# Gibbs–Thomson shift of the electrode potential of a nanofilament

## 1. Cell, conventions, premises

**Cell.** A metal filament M runs through an oxide between two inert conductors a distance $L$ apart. A bulk electrode of the same metal M, with a flat face, touches the same oxide. The oxide conducts ions $\mathrm{M}^{z+}$ and blocks electrons. Leads connect the filament and the bulk electrode to a voltmeter, to a voltage source, or to each other.

**Symbols.**

- $e>0$: elementary charge; $z$: charge number of the ion.
- $\Omega$: volume per atom in the metal.
- $\gamma>0$: free energy per area of the metal/oxide interface.
- $r$: radius of the filament or particle; $N$: its number of atoms.
- $\mu_f,\ \mu_b$: chemical potential per neutral atom in the filament and in the bulk electrode.
- $\tilde\mu_i,\ \tilde\mu_e$: electrochemical potentials of one ion and one electron.

**Potential convention.** Both leads end in the same metal at the same temperature. An electrode has potential $E=-\tilde\mu_e/e$, up to a constant common to all electrodes. A higher electron energy thus means a lower potential. The shift is

$$\Delta E = E_f-E_b ,$$

filament minus bulk, each in equilibrium with the same ions.

**Premises.**

1. Temperature $T$ and external pressure are fixed.
2. The metal is incompressible, so $\Omega$ is constant, and $N$ is treated as continuous.
3. $\gamma$ is independent of orientation, curvature, ion concentration and electrode potential. The interface carries no excess charge and no excess ions.
4. The oxide follows the moving interface without storing elastic energy. The metal stores none either.
5. The filament is a circular cylinder of uniform radius, except in section 7.

**Claim.** For a long cylinder and for a sphere,

$$\boxed{\Delta E_{\rm cyl}=-\frac{\gamma\Omega}{z e r},\qquad \Delta E_{\rm sph}=-\frac{2\gamma\Omega}{z e r}}$$

If the filament is short-circuited to the bulk electrode, transfer of its atoms to that electrode lowers the free energy.

## 2. Chemical potential of an atom in the filament

Under premises 1 to 4 the Gibbs energy of a metal body is a bulk part plus an interface part:

$$G(N)=N\mu_b+\gamma A(N).$$

An added atom raises $G$ by

$$\mu_f=\frac{dG}{dN}=\mu_b+\gamma\frac{dA}{dN}.$$

At the flat bulk electrode an added layer shifts the face and leaves its area unchanged. There $dA/dN=0$, and the chemical potential is $\mu_b$.

The excess $\Delta\mu=\mu_f-\mu_b$ is therefore a derivative of area. It depends on how the body grows.

**Cylinder, fixed length.** The inert conductors fix $L$, so the radius changes. Each end disc replaces oxide/conductor interface by metal/conductor interface. Let $\Gamma$ be the resulting change of free energy per area. Then

$$G_s=2\pi rL\gamma+2\pi r^2\Gamma,\qquad N=\frac{\pi r^2L}{\Omega}.$$

Differentiate both with respect to $r$:

$$\frac{dG_s}{dr}=2\pi L\gamma+4\pi r\Gamma,\qquad \frac{dN}{dr}=\frac{2\pi rL}{\Omega}.$$

The ratio is

$$\Delta\mu=\frac{\gamma\Omega}{r}+\frac{2\Gamma\Omega}{L}.$$

For $L\to\infty$ at fixed $r$ the end term vanishes. "Long" means $2|\Gamma|r\ll\gamma L$. Then

$$\Delta\mu_{\rm cyl}=\frac{\gamma\Omega}{r}. \tag{1}$$

For $\Gamma=0$, equation (1) holds at any length.

**Sphere.** With $A=4\pi r^2$ and $N=4\pi r^3/(3\Omega)$,

$$\Delta\mu_{\rm sph}=\gamma\,\frac{8\pi r}{4\pi r^2/\Omega}=\frac{2\gamma\Omega}{r}. \tag{2}$$

**Free tip.** Let a filament end in the oxide with a hemispherical cap of radius $r$, and let its straight part have length $\ell$. If it grows in length at fixed radius, then

$$dA=2\pi r\,d\ell,\qquad dN=\frac{\pi r^2}{\Omega}\,d\ell,\qquad \Delta\mu_{\rm tip}=\frac{2\gamma\Omega}{r}.$$

This equals the sphere's value. The factor for a filament thus depends on where atoms attach: one for the side, two for the tip.

## 3. Derivative versus average

The interface energy per atom, averaged over the whole body, is $\gamma A/N$. It differs from $\gamma\,dA/dN$:

| Body | $\gamma\,dA/dN$ | $\gamma A/N$ |
|---|---|---|
| Cylinder, fixed $L$, $\Gamma=0$ | $\gamma\Omega/r$ | $2\gamma\Omega/r$ |
| Sphere | $2\gamma\Omega/r$ | $3\gamma\Omega/r$ |

Equilibrium concerns the transfer of the next atom, so the derivative enters the electrode potential.

The two columns are consistent. As the cylinder dissolves, its radius $s$ runs from $r$ to zero and $\Delta\mu$ rises. The sum over all atoms is

$$\int_0^N\Delta\mu\,dN'=\int_0^r\frac{\gamma\Omega}{s}\,\frac{2\pi sL}{\Omega}\,ds=2\pi rL\gamma ,$$

which is the whole interface energy of the side.

## 4. From chemical potential to electrode potential

The electrode reaction is

$$\mathrm{M}^{z+}(\text{oxide})+z\,e^-(\text{metal})\rightleftharpoons \mathrm{M}(\text{metal}).$$

At equilibrium the reaction changes no free energy in either direction:

$$\tilde\mu_i+z\tilde\mu_e=\mu_{\rm M}.$$

Solve for the electron term and insert it in $E=-\tilde\mu_e/e$:

$$E=\frac{\tilde\mu_i-\mu_{\rm M}}{ze}. \tag{3}$$

A larger $\mu_{\rm M}$ lowers $E$: the metal releases ions more readily and keeps electrons of higher energy.

Now apply (3) to both electrodes. At open circuit, with no ion current in the oxide, $\tilde\mu_i$ has the same value at both interfaces. It cancels in the difference:

$$\Delta E=E_f-E_b=-\frac{\mu_f-\mu_b}{ze}=-\frac{\Delta\mu}{ze}. \tag{4}$$

Insert (1) and (2):

$$\Delta E_{\rm cyl}=-\frac{\gamma\Omega}{zer},\qquad \Delta E_{\rm sph}=-\frac{2\gamma\Omega}{zer}.$$

This proves the boxed result.

**Two filaments.** For long cylinders of radii $r_1<r_2$ in the same oxide, subtract their shifts:

$$E_1-E_2=-\frac{\gamma\Omega}{ze}\left(\frac1{r_1}-\frac1{r_2}\right)<0 .$$

The thinner filament has the lower potential.

## 5. Short circuit: the filament dissolves

Join the filament and the bulk electrode by a lead. Let $dn>0$ atoms leave the filament as ions, cross the oxide and deposit on the bulk electrode. Their electrons take the lead. The number of ions in the oxide is unchanged, and no source does work. Hence

$$dG=(\mu_b-\mu_f)\,dn=-\frac{\gamma\Omega}{r}\,dn<0 .$$

At fixed temperature and pressure this is the spontaneous direction. The sign holds for every $r>0$, so within the continuum premise the free energy falls until the filament is gone.

The ion current has the matching direction. The short circuit makes $\tilde\mu_e$ equal in both metals. If each interface is in local equilibrium, then $\tilde\mu_i=\mu_{\rm M}-z\tilde\mu_e$ on each side, and

$$\tilde\mu_i(\text{filament})-\tilde\mu_i(\text{bulk})=\Delta\mu>0 .$$

Ions move down this difference, from filament to bulk.

A filament that touches the bulk electrode is short-circuited by the contact itself. The lead is then replaced by the contact, and the free-energy argument for side dissolution is the same.

**Ion concentration.** Suppose the ions are dilute and ideal, with

$$\tilde\mu_i=\mu_i^\circ+k_BT\ln c+ze\varphi .$$

Take $\tilde\mu_e$ equal in both metals, and the electrical potential $\varphi$ equal in the oxide next to both interfaces. The difference of $\tilde\mu_i$ then lies in the concentrations:

$$\frac{c_f}{c_b}=\exp\!\left(\frac{\Delta\mu}{k_BT}\right)=\exp\!\left(\frac{\gamma\Omega}{rk_BT}\right). \tag{5}$$

The charge number drops out, because (5) compares ions at equal electron energy.

## 6. Holding bias and critical radius

A source now holds $E_f-E_b=U$. Let the filament gain $dN$ atoms from the bulk electrode. Then $z\,dN$ electrons pass through the source from the bulk lead to the filament lead. Each gains the energy $-eU$, so the source does the work

$$dw=-zeU\,dN .$$

At fixed temperature and pressure a spontaneous change requires $dG-dw<0$. Here

$$dG-dw=\left(\frac{\gamma\Omega}{r}+zeU\right)dN .$$

The bracket vanishes at $U=-\gamma\Omega/(zer)$, which recovers the boxed shift from an energy balance.

Write $U=-u$ with $u>0$, so that the filament is held negative. The bracket then vanishes at

$$r^*=\frac{\gamma\Omega}{zeu}. \tag{6}$$

- For $r<r^*$ the bracket is positive: growth costs free energy, and the filament dissolves.
- For $r>r^*$ the bracket is negative: the filament grows.

To find the nature of this equilibrium, integrate from $r=0$ with $\Gamma=0$:

$$\Phi(r)=2\pi rL\gamma-\frac{\pi r^2L\,zeu}{\Omega},\qquad \Phi''(r)=-\frac{2\pi L\,zeu}{\Omega}<0 .$$

So $r^*$ is a maximum of $\Phi$, with height

$$\Phi(r^*)=\frac{\pi L\gamma^2\Omega}{zeu}=\pi L\gamma r^* .$$

The equilibrium at a fixed bias is unstable: a small loss of radius leads to dissolution, a small gain to growth.

## 7. Non-uniform radius

Let the filament have the profile $R(x)$ along its axis. Its side area and volume are

$$A=2\pi\int R\sqrt{1+R'^2}\,dx,\qquad V=\pi\int R^2\,dx .$$

Change the profile by $\delta R(x)$, which vanishes at the ends. Integration by parts of the term in $\delta R'$ gives

$$\delta A=2\pi\int\left[\sqrt{1+R'^2}-\frac{d}{dx}\frac{RR'}{\sqrt{1+R'^2}}\right]\delta R\,dx,\qquad \delta V=2\pi\int R\,\delta R\,dx .$$

Confine $\delta R$ to a small interval around $x$. The ratio $\delta A/\delta V$ becomes the local curvature

$$\kappa(x)=\frac1R\left[\sqrt{1+R'^2}-\frac{d}{dx}\frac{RR'}{\sqrt{1+R'^2}}\right]. \tag{7}$$

Since $\delta V=\Omega\,\delta N$, an atom added at $x$ costs $\Delta\mu=\gamma\Omega\kappa(x)$. By (4) the local shift is

$$\Delta E(x)=-\frac{\gamma\Omega\,\kappa(x)}{ze}.$$

Checks: $R=r$ gives $\kappa=1/r$; $R=\sqrt{r^2-x^2}$ gives $\kappa=2/r$.

**Neck.** Near the narrowest point let $R=r+x^2/(2\rho)$, with $\rho>0$ the radius of the concave profile. At $x=0$, (7) gives

$$\kappa=\frac1r-\frac1\rho,\qquad \Delta E=-\frac{\gamma\Omega}{ze}\left(\frac1r-\frac1\rho\right).$$

A gentle neck, $\rho>r$, has a negative shift and dissolves against the bulk electrode. A sharp neck, $\rho<r$, has a positive shift and gathers metal. A small radius thus ensures a negative shift for the uniform cylinder, but not for every profile.

**Ripple.** Let $R=r+a\cos qx$ with small $a>0$. To first order in $a$, (7) reduces to $1/R-R''$, so

$$\kappa=\frac1r+a\left(q^2-\frac1{r^2}\right)\cos qx .$$

Subtract the value at a wide point ($\cos qx=1$) from that at a thin point ($\cos qx=-1$):

$$\kappa_{\rm thin}-\kappa_{\rm wide}=2a\left(\frac1{r^2}-q^2\right).$$

For $qr<1$, that is for a wavelength above $2\pi r$, thin points have the larger curvature and the lower local potential. Transfer of atoms from thin to wide points then lowers the free energy, and the ripple deepens. The uniform radius of premise 5 is unstable against such ripples.

## 8. Illustration: copper filament in Ta₂O₅

Take a model copper filament in Ta₂O₅ that exchanges $\mathrm{Cu}^{2+}$, so $z=2$. Its radius is 1 nm, its length 20 nm, the temperature 300 K. The atomic volume 0.012 nm³ and the interface energy 1.5 J/m² are assumed, as is $\Gamma=0$. The results belong to this model.

**Shift.** The excess chemical potential (1) is 0.112 eV per atom. Division by $-ze$ gives

$\Delta E_{\rm cyl}=$ −56.2 mV.

A sphere of the same radius has $\Delta E_{\rm sph}=$ −112 mV.

**Continuum check.** The filament holds 5240 atoms. Removal of one whole atom at fixed length reduces the side energy by an amount that corresponds to 56.2 mV. This agrees with the magnitude of $\Delta E_{\rm cyl}$ to within one part in a thousand.

**Short circuit.** Complete dissolution onto the bulk electrode releases the interface energy $2\pi rL\gamma=$ 1180 eV. By (5), the ion concentration in equilibrium with the initial filament is 77.2 times that at the bulk electrode.

**Holding bias.** With the filament held 20 mV below the bulk electrode, (6) gives $r^*=$ 2.81 nm. The filament is thinner than this, so it dissolves in spite of the bias. To balance it at its initial radius, the source must hold it 56.2 mV below the bulk electrode.

At which radius does a filament under a fixed bias turn from dissolution to growth? The plot shows $\Phi(r)$ from section 6 for two holding biases, with the length fixed at 20 nm and the model values of $\gamma$ and $\Omega$. The turning point is the maximum of each curve: the initial radius lies to the left of both maxima, on the side of dissolution, and the stronger bias gives a lower maximum at a smaller radius.

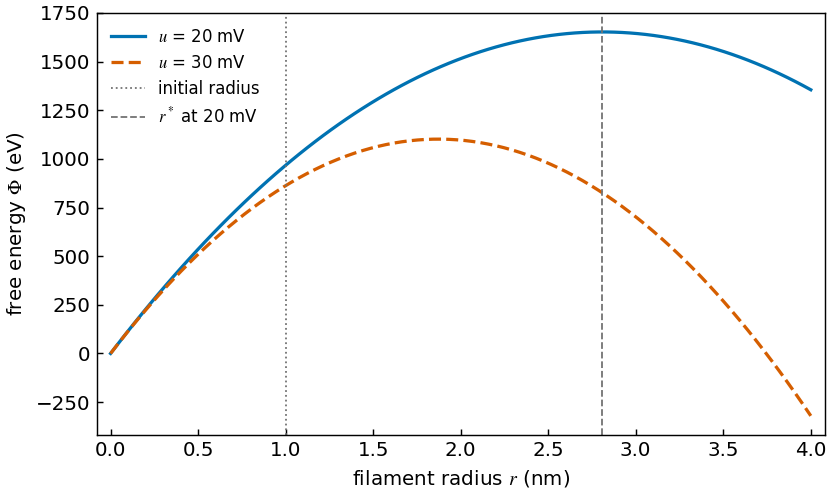

